The Perrin sphere of action, in eight problems

Conventions and premises

An excited donor emits with the radiative rate k_r and, without quenchers, decays with the total rate 1/τ₀. The quencher has the molar concentration c and the number density n = N_A c, where N_A is the Avogadro constant. Distances are taken between molecular centres. The sphere of action is centred on the donor and has the radius R and the volume V = 4πR³/3. Integrals written without limits run from 0 to ∞.

The model rests on four premises. A problem that replaces one of them says so.

A1. Quenchers are points, placed uniformly in a macroscopic sample, independently of one another and of the donors.

A2. Excitation is weak, so excited donors neither interact nor compete for a quencher. Quenchers absorb neither the exciting nor the emitted light, and they leave k_r, τ₀ and the number of donors that reach the emitting state unchanged.

A3. All positions are fixed while the donor is excited.

A4. A donor with at least one quencher within R is deactivated instantly and without emission. Quenchers beyond R have no effect.

A short pulse at t = 0 puts N* donors into the emitting state. Let S(t) be the fraction still excited at time t, averaged over the arrangements of quenchers. The number of emitted photons is F = N* k_r ∫ S dt. Its value at c = 0, where S = exp(−t/τ₀), is F₀ = N* k_r τ₀. The two observables are the relative intensity and the mean lifetime τ:

F/F₀ = (1/τ₀) ∫ S dt,   τ = ∫ t S dt / ∫ S dt.   (1)

Problem 1. How many quenchers does a sphere hold?

Find the probability P_j that the sphere around a given donor contains j quenchers. Find also the average of xʲ for a fixed number x, and the mean of j.

Solution. Put N quenchers into a sample of volume Ω. By A1, each falls inside the sphere with probability V/Ω, independently of the others, so the count is binomial:

P_j = [N!/(j! (N − j)!)] (V/Ω)ʲ (1 − V/Ω)^(N−j).

Let N and Ω grow at fixed n = N/Ω, and write V/Ω = m/N with

m = nV = V N_A c.   (2)

At fixed j, the ratio N!/[(N − j)! Nʲ] tends to 1 and (1 − m/N)^(N−j) tends to e^(−m). The limit is the Poisson distribution

P_j = mʲ e^(−m)/j!.   (3)

The exponential series then gives the average of xʲ:

Σ P_j xʲ = e^(−m) Σ (mx)ʲ/j! = exp[−m(1 − x)].   (4)

Setting x = 1 shows that the probabilities add up to 1. Differentiating with respect to x at x = 1 shows that the mean of j is m. The sphere is empty with probability P₀ = e^(−m).

Problem 2. Intensity and lifetime under static quenching

Use A4 to find S(t), F₀/F and τ.

Solution. The donors fall into two classes. The fraction 1 − e^(−m) has an occupied sphere and is lost at t = 0. The fraction e^(−m) has an empty sphere, which stays empty by A3, so these donors decay as if no quencher were present. For t > 0,

S(t) = e^(−m) exp(−t/τ₀).   (5)

The integrals in (1) are ∫ S dt = τ₀ e^(−m) and ∫ t S dt = τ₀² e^(−m). Hence

F₀/F = exp(V N_A c),   τ = τ₀.   (6)

This is the Perrin law. Quenching lowers the amplitude of the decay curve and leaves the lifetime of the survivors unchanged.

A plot of ln(F₀/F) against c is a straight line through the origin with slope V N_A. A plot of F₀/F itself against c starts with the same slope and curves upward, since e^m > 1 + m for m > 0.

Problem 3. How fast is "instantly"?

Replace A4 by a finite rate: each quencher inside the sphere adds k_s to the decay rate of the donor. Find a condition on κ = k_s τ₀ which ensures that F exceeds the Perrin value by no more than a fraction ε. Evaluate it for m = 2 and ε = 1 %.

Solution. A donor with j quenchers in its sphere survives with probability exp(−t/τ₀ − j k_s t). Averaging by (4), with x = exp(−k_s t), gives

S(t) = exp(−t/τ₀) exp{−m[1 − exp(−k_s t)]}.   (7)

The second factor falls from 1 to e^(−m) as k_s t grows, so the tail of the decay is again (5). Integrating each class j separately in (1) gives

F/F₀ = Σ P_j/(1 + jκ).   (8)

The term j = 0 is the Perrin value e^(−m). All other terms are positive, their denominators are at least 1 + κ, and their probabilities add up to 1 − e^(−m). The relative excess over the Perrin value therefore obeys

0 < e^m F/F₀ − 1 ≤ (e^m − 1)/(1 + κ).   (9)

It vanishes as κ → ∞, and it is at most ε if κ ≥ (e^m − 1)/ε − 1. For the given numbers, κ = 638 is sufficient. Summing (8) at this κ gives an excess of 0.58 %, inside the bound.

The sufficient κ grows with m because the emission from empty spheres, against which the excess is measured, falls as e^(−m).

Problem 4. From a concentration to a radius

Define the characteristic concentration c₀ = 1/(V N_A). State its meaning, and express R in nm through c₀ in mol/L.

Solution. By (2), m = c/c₀, and (6) becomes

F₀/F = exp(c/c₀).   (10)

At c = c₀ a sphere holds one quencher on average, and the intensity has fallen to 1/e of F₀. It has fallen to one half at c₀ ln 2 and to one tenth at c₀ ln 10.

Solving 4πR³/3 = 1/(N_A c₀) for the radius gives

R = [3/(4π N_A c₀)]^(1/3).   (11)

A concentration of 1 mol/L is a number density of 0.6022 nm⁻³. Inserting it into (11) fixes the prefactor of the working formula

R/nm = 0.735 × [c₀/(mol/L)]^(−1/3).   (12)

Thus c₀ = 0.1 mol/L corresponds to R = 1.58 nm, and c₀ = 0.01 mol/L to R = 3.41 nm. Logarithmic differentiation gives dR/R = −(1/3) dc₀/c₀, so to first order a relative error in c₀ is divided by three on its way into R.

Problem 5. Adding dynamic quenching

Keep the instant loss of donors whose sphere is occupied at t = 0, but replace A3 by the following premise. All later encounters with quenchers deactivate the remaining donors at a rate k_q c that is constant in time and independent of the initial arrangement. Here k_q is a molar second-order rate constant.

(a) Find F₀/F and τ₀/τ.

(b) Show how the two kinds of quenching can be separated.

(c) Analyse the made-up readings F₀/F = 3.00 and τ₀/τ = 2.50 at c = 0.050 mol/L.

Solution. (a) The fraction that escapes the initial loss is still e^(−m). It now decays with the rate 1/τ₀ + k_q c, so for t > 0

S(t) = e^(−m) exp[−(1/τ₀ + k_q c)t].   (13)

Define the dynamic Stern–Volmer constant K_D = k_q τ₀. The two integrals in (1) are e^(−m) τ₀/(1 + K_D c) and e^(−m) τ₀²/(1 + K_D c)². They give

τ₀/τ = 1 + K_D c,   (14)

F₀/F = (1 + K_D c) exp(V N_A c).   (15)

The factors multiply because a photon requires two successive events: the sphere must be empty at the start, and the donor must then emit before an encounter. For K_D = 0 we recover (6).

(b) The lifetime (14) does not contain V, so it yields K_D. Dividing (15) by (14) removes the dynamic factor:

ln[(F₀/F)/(τ₀/τ)] = V N_A c = c/c₀.   (16)

The separation can also be made from the shape of the intensity curve. With K_S = V N_A, the expansion of (15) is

F₀/F = 1 + ac + bc² + O(c³),   a = K_D + K_S,   b = K_D K_S + K_S²/2.

The initial slope a gives the sum of the two constants. Since a² − 2b = K_D², slope and curvature together give K_D = √(a² − 2b) and K_S = a − K_D.

(c) Equation (14) gives K_D = 30 L/mol. The static factor is (F₀/F)/(τ₀/τ) = 1.20, so (16) gives c₀ = 0.274 mol/L, and (12) gives R = 1.13 nm. Putting the whole intensity ratio into (10) would give the larger radius 2.06 nm, because the dynamic loss would then be counted as volume.

Problem 6. Quenching with an arbitrary distance law

Return to fixed positions, A3. Replace A4 by the premise that a quencher at distance r adds k(r) to the decay rate and that the contributions of different quenchers add. Assume that ∫ r² k(r) dr is finite. Find S(t), and identify what takes the place of V.

Solution. A single quencher at distance r multiplies the survival probability by exp[−k(r)t]. Write this factor as 1 minus its complement and average it over the sample volume Ω. The result is 1 − W(t)/Ω, where for a macroscopic sample

W(t) = ∫ 4πr² {1 − exp[−k(r)t]} dr.   (17)

The integral is finite because the expression in braces is at most k(r)t. By A1 the N quenchers are independent, so together they give the factor (1 − W/Ω)^N. The limit of Problem 1 turns this into exp(−nW), and

S(t) = exp(−t/τ₀) exp[−nW(t)].   (18)

W(t) is a time-dependent volume of action: each volume element is weighted by the probability that a quencher placed there would have acted by time t.

For k = k_s inside R and k = 0 outside, W = V[1 − exp(−k_s t)], which reproduces (7). Comparison with (5) shows that the Perrin decay is the case in which W equals the constant V for all t > 0.

Problem 7. A sphere with a soft edge

Take the exponential rate law

k(r) = (1/τ₀) exp[2(R − r)/L],   (19)

where L sets the range and R is now the distance at which the quenching rate equals 1/τ₀. Evaluate W(t). Then find the changes in F and τ to first order in L/R, at fixed R and m.

Solution. Put s = t/τ₀, u = 2r/L and z = k(0)t = s exp(2R/L). Equation (17) becomes

W = (4π/3)(L/2)³ g(z),   g(z) = 3 ∫ u² [1 − exp(−z e^(−u))] du.

Integrate by parts; the boundary terms vanish at both ends. The substitution y = z e^(−u) then gives

g(z) = ∫ from 0 to z of (ln z − ln y)³ e^(−y) dy.

Write this as the integral from 0 to ∞ plus a remainder δ, which is the integral of [ln(y/z)]³ e^(−y) from z to ∞. Since ln(y/z) ≤ (y − z)/z, the remainder obeys

0 < δ < 6 e^(−z)/z³.   (20)

Let γ be Euler's constant and X = ln y + γ. The first three derivatives of the gamma function at 1 give the averages of X, X² and X³ with the weight e^(−y). They are 0, π²/6 and −2ζ(3), where ζ is the Riemann zeta function. With ℓ = ln z + γ we have ln z − ln y = ℓ − X, and expanding the cube gives

g = ℓ³ + (π²/2)ℓ + 2ζ(3) + δ.

Introduce the moving radius ρ = (L/2)ℓ. Apart from the term in δ,

W = (4π/3)[ρ³ + (π²/8)L²ρ + (ζ(3)/4)L³],   ρ = R + (L/2)(ln s + γ).   (21)

The radius ρ advances by L/2 each time t grows by a factor e. As L → 0 at fixed t > 0, z grows without limit, ρ tends to R and W tends to V. The Perrin law is therefore the limit of (19) for a short range.

For the first correction, expand (21) in L. The times with z of order 1 or less, where δ matters, span an interval of order exp(−2R/L) in s and contribute to no power of L. We obtain

exp(−nW) = e^(−m) [1 − β(ln s + γ) + O(L²/R²)],   β = 3mL/(2R).

The integrals in (1) now require

∫ e^(−s)(ln s + γ) ds = 0,   ∫ s e^(−s)(ln s + γ) ds = Γ′(2) + γ = 1.

The results are

F₀/F = e^m [1 + O(L²/R²)],   τ/τ₀ = 1 − β + O(L²/R²).   (22)

The soft edge shortens the mean lifetime in first order, while the intensity follows the Perrin law through that order. Early photons are emitted when ρ < R and late photons when ρ > R, and the two first-order changes cancel in the total count. Both of them shift the mean emission time downward.

Problem 8. Benzophenone triplets and naphthalene in a glass at 77 K

Model the benzophenone triplet as the donor and naphthalene as a quencher that removes the triplet energy irreversibly. F is the time-integrated phosphorescence of the donor, and A1 and A2 are taken to hold.

The following parameters are assumed: R = 1.3 nm, τ₀ = 5 ms, a range L = 0.1 nm, a viscosity η = 10¹² Pa s for the glass, and a hydrodynamic radius r_h = 0.4 nm for both molecules. All results belong to this model and are not measured properties of the two compounds.

(a) Estimate how far a donor and a quencher move relative to each other during τ₀.

(b) Find c₀, and tabulate the quenching for a sharp sphere.

(c) Repeat the calculation with the rate law (19), and compare intensities and lifetimes.

Solution. (a) Treat the molecules as independently diffusing no-slip spheres in a continuum of viscosity η. The Stokes–Einstein relation gives each the diffusion coefficient k_B T/(6πη r_h), where k_B is the Boltzmann constant and T the temperature. The relative coefficient is twice this:

D = k_B T/(3πη r_h) = 2.8 × 10⁻²⁵ m²/s.

The root-mean-square relative displacement during τ₀ is √(6Dτ₀) = 9.2 × 10⁻⁵ nm. This is less than a thousandth of R and less than a hundredth of L. We therefore adopt A3 and set K_D = 0 in (15).

(b) The volume of action is V = 4πR³/3 = 9.20 nm³. Hence V N_A = 5.54 L/mol and c₀ = 0.180 mol/L. The phosphorescence is halved at 0.125 mol/L of naphthalene and reduced to one tenth at 0.415 mol/L. Equations (2) and (6) give:

c (mol/L) | m | empty spheres (%) | F₀/F
0.05 | 0.277 | 75.8 | 1.32
0.10 | 0.554 | 57.5 | 1.74
0.20 | 1.11 | 33.0 | 3.03
0.30 | 1.66 | 19.0 | 5.27

In every row the surviving triplets decay with τ = τ₀ = 5 ms. In the last row, the straight line 1 + m with the same initial slope would give F₀/F = 2.66 in place of 5.27.

(c) Insert (21) into (18) and evaluate (1) numerically over −20 ≤ ln s ≤ 4. In this interval z is at least 403, so (20) places δ below e^(−z), and we drop it. Since S ≤ e^(−s), the parts left out of ∫ S ds and ∫ sS ds are each below 2.1 × 10⁻⁹. The last column is the first-order lifetime from (22).

c (mol/L) | F₀/F, sharp | F₀/F, soft | τ/τ₀, soft | 1 − β
0.05 | 1.319 | 1.324 | 0.968 | 0.968
0.10 | 1.741 | 1.749 | 0.936 | 0.936
0.20 | 3.030 | 3.040 | 0.874 | 0.872
0.30 | 5.273 | 5.247 | 0.812 | 0.808

The intensity ratios of the two rate laws differ by less than 2 % in every row. Analysing the soft-edge intensity of the last row with (10) and (12) returns R = 1.299 nm, within 1 % of the assumed radius. In the same row the mean lifetime has fallen from 5 ms to 4.06 ms, a drop of 19 %.

In the model glass, the slope of ln(F₀/F) against the naphthalene concentration thus gives the radius of action. The mean lifetime measures the softness of the edge through 1 − τ/τ₀ ≈ 3Lc/(2Rc₀), and it returns to τ₀ in the Perrin limit L → 0.

The ratios F/F₀ and τ/τ₀ are plotted against the naphthalene concentration for the sharp sphere and for the soft edge with L = 0.1 nm, both with R = 1.3 nm. The two intensity curves nearly coincide and fall to about 1/e at c₀ = 0.180 mol/L. The lifetimes tell the two rate laws apart: τ stays at τ₀ for the sharp sphere, while for the soft edge it falls almost linearly, close to the first-order result τ/τ₀ = 1 − β.

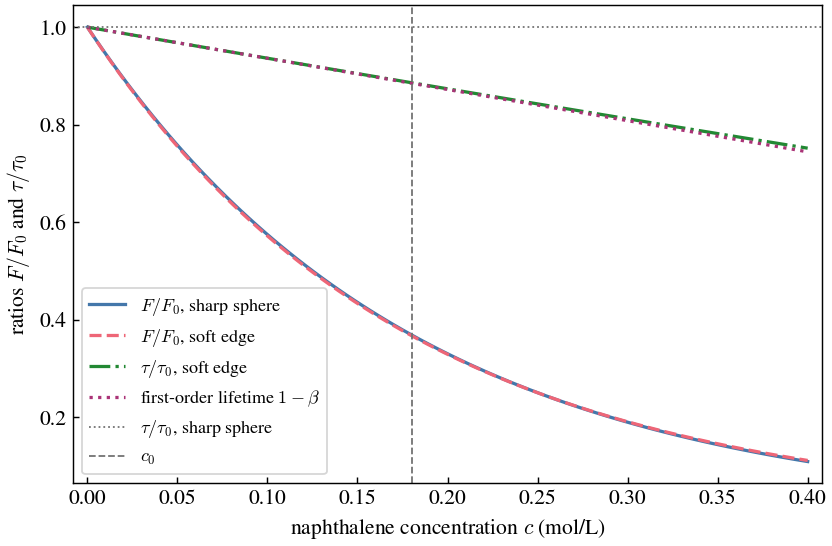

